# Which m(t) turns white noise into the shot noise of a pulsed transistor?

**Question.** I am modelling the channel noise of an oscillator transistor with a gate length of 28 nm. The oscillator runs at $f_0=$ 10 GHz, and the transistor conducts for a quarter of each cycle. With $\theta=2\pi f_0t$, my model current is

$$I(\theta)=I_p\cos 2\theta\quad\text{for }|\theta|\le\pi/4,\qquad I=0\ \text{in the rest of the cycle,}$$

with an assumed peak $I_p=$ 0.1 mA. I assume that electrons cross the source barrier independently and instantaneously, so the noise is shot noise.

I want to write this noise as $y(t)=m(t)\,x(t)$, with $x$ white and $m$ real and periodic. What are the time-averaged density and the correlation between sidebands? Is $m=I/I_p$ the right choice, given that the current drives the noise?

---

**Answer.** No: $m$ has to follow the square root of the current. I use two-sided densities throughout, so a steady current $I$ has shot-noise density $qI$, where $q$ is the elementary charge. Angle brackets $\langle\cdot\rangle$ are averages over one cycle, $E[\cdot]$ is the ensemble average, and Fourier coefficients are

$$c_n=\frac1{2\pi}\int_{-\pi}^{\pi}m^2(\theta)\,e^{-in\theta}\,d\theta .$$

Let $S_{kl}$ be the cross-spectrum between the components of $y$ at $f+kf_0$ and $f+lf_0$. For white $x$ of density $S_0$ it is $S_{kl}=S_0c_{k-l}$, as derived below. The averaged density is the case $k=l$, namely $S_0\langle m^2\rangle$.

## A wrong attempt

**This attempt is wrong, and so are its results.**

Let $x$ have the shot-noise density of the steady peak current, $S_0=qI_p$. The current drives the noise, so set

$$m(t)=\frac{I(t)}{I_p}.\tag{W}$$

Then $m^2=\cos^2 2\theta$ during conduction, and

$$c_0=\frac1{2\pi}\int_{-\pi/4}^{\pi/4}\cos^2 2\theta\,d\theta=\frac18,\qquad c_2=\frac1{2\pi}\int_{-\pi/4}^{\pi/4}\cos^2 2\theta\,\cos 2\theta\,d\theta=\frac1{3\pi}.$$

The averaged density comes out as $qI_p/8=$ 2.00 × 10⁻²⁴ A²/Hz. The correlation coefficient between the components at $f+f_0$ and $f-f_0$ comes out as $c_2/c_0=8/(3\pi)=$ 0.849.

## The symptom

The peak current served as a reference for $x$, but any other reference $I_r$ should do as well. Repeat the attempt with $S_0=qI_r$ and $m=I/I_r$:

$$S_0\langle m^2\rangle=\frac{q\langle I^2\rangle}{I_r}.$$

The arbitrary reference survives in the answer. With $I_r=I_p$ the density is $qI_p/8$. With the mean current, $I_r=\langle I\rangle=I_p/(2\pi)$, it is $\pi qI_p/4$, which is larger by a factor $2\pi=$ 6.28. One transistor carrying one current waveform cannot have both densities.

## The faulty line

The fault is line (W). The factor $m$ multiplies the noise *amplitude*, so the density follows $m^2$. Line (W) therefore makes the density proportional to $I^2$. When the current is at half its peak, (W) gives a quarter of the peak density, whereas shot noise has half of it.

## The mended derivation

**1. Find $m$.** Electrons cross independently at the rate $I(t)/q$. The number crossing in a short interval $dt$ is Poisson distributed, so its variance equals its mean, $I\,dt/q$. The charge then has variance $q^2\cdot I\,dt/q=qI\,dt$. Disjoint intervals are independent, so the current fluctuation $y$ obeys

$$E[y(t)y(t')]=qI(t)\,\delta(t-t').$$

White noise has $E[x(t)x(t')]=S_0\,\delta(t-t')$, hence

$$E[m(t)x(t)\,m(t')x(t')]=S_0\,m^2(t)\,\delta(t-t').$$

The two covariances agree if $S_0m^2=qI$. With $S_0=qI_r$ this gives

$$m(t)=\sqrt{I(t)/I_r}.$$

**2. Find the cross-spectrum.** Observe $y$ over a window of length $T_w$ containing a whole number of cycles, and let $Y(f)=\int_0^{T_w}y(t)\,e^{-i2\pi ft}dt$. Then

$$S_{kl}=\frac{E[Y(f+kf_0)\,Y^*(f+lf_0)]}{T_w}=\frac{S_0}{T_w}\int_0^{T_w}m^2(t)\,e^{-i2\pi(k-l)f_0t}\,dt=S_0\,c_{k-l}.$$

The delta function has removed one time integral, and $f$ has cancelled. Inserting $S_0m^2=qI$ gives

$$\boxed{S_{kl}=q\,I_{k-l}}$$

where $I_n$ is the Fourier coefficient of the current itself. The averaged density is $q\langle I\rangle$, and the reference $I_r$ has dropped out.

**3. Insert the pulse.** The current is even in $\theta$, so

$$\frac{I_n}{I_p}=\frac1{2\pi}\int_{-\pi/4}^{\pi/4}\cos2\theta\,\cos n\theta\,d\theta=\frac{2\cos(n\pi/4)}{\pi(4-n^2)},$$

with the limit $1/8$ at $n=\pm2$. Thus $I_0=I_p/(2\pi)$ and $I_2=I_p/8$. The averaged density is $qI_p/(2\pi)=$ 2.55 × 10⁻²⁴ A²/Hz, and the correlation coefficient between the components at $f\pm f_0$ is $I_2/I_0=\pi/4=$ 0.785.

## The size of the error

The sideband correlation matters when you project the noise onto one phase of the oscillation. Take the part in quadrature with the fundamental of the current, $z(t)=y(t)\sin(2\pi f_0t)$. Its transform is $[Y(f-f_0)-Y(f+f_0)]/(2i)$, so its averaged density is

$$S_z=\tfrac14\left(S_{11}+S_{-1,-1}-S_{1,-1}-S_{-1,1}\right)=\tfrac12S_0(c_0-c_2),$$

because $c_{-2}=c_2$ for an even pulse. In units of $qI_p$, the two choices of $m$ compare as follows:

| Quantity | Wrong, $m=I/I_p$ | Right, $m=\sqrt{I/I_p}$ | Wrong/right |
|---|---:|---:|---:|
| Averaged density | 0.125 | 0.159 | 0.785 |
| Cross-spectrum $S_{1,-1}$ | 0.106 | 0.125 | 0.849 |
| Quadrature density $S_z$ | 0.00945 | 0.0171 | 0.553 |

The wrong choice puts the averaged density 1.05 dB too low and the quadrature density 2.57 dB too low. The second error is larger for a reason visible in the pulse. Line (W) multiplies the correct density by an extra factor $I/I_p=\cos2\theta$, which falls from 1 at the centre of the pulse to 0 at its edges. The quadrature weight $\sin^2\theta$ grows towards those edges, so the wrong choice suppresses the noise most where this weight is greatest.

The wrong density meets the right one at the centre of the pulse but becomes an ever smaller fraction of it towards the edges, where the quadrature weight rises. The curves show the instantaneous density $S_0m^2$ in units of $qI_p$ for the two choices of $m$, with $S_0=qI_p$ in both, and the weight $\sin^2\theta$ over the conduction interval.

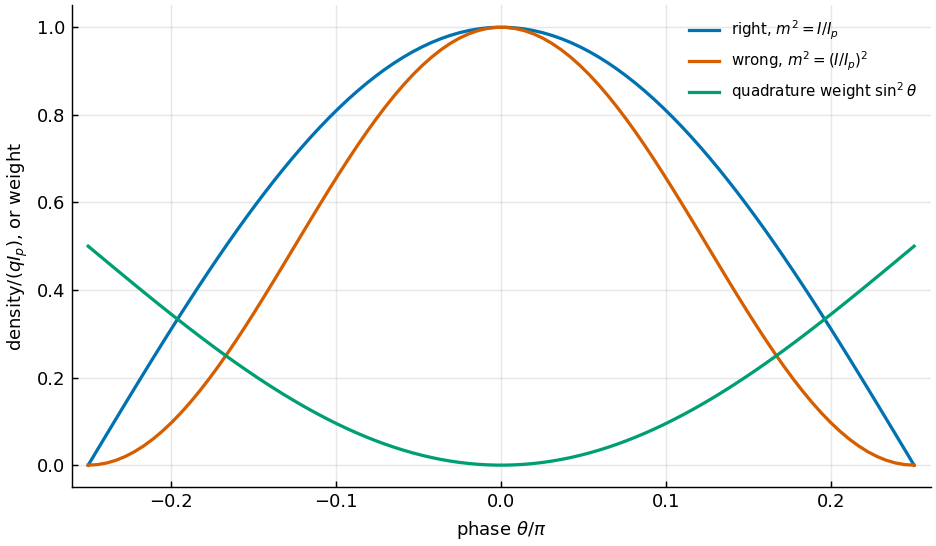

An electron count gives a separate check. In this model a mean of $\langle I\rangle/(qf_0)=$ 9930 electrons cross per cycle, and Poisson statistics require the variance to be the same number. The variance follows from the noise as $S_{00}/(q^2f_0)$, evaluated at $f=0$ over a window of one cycle. The right density returns 9930, whereas the wrong one returns 7800.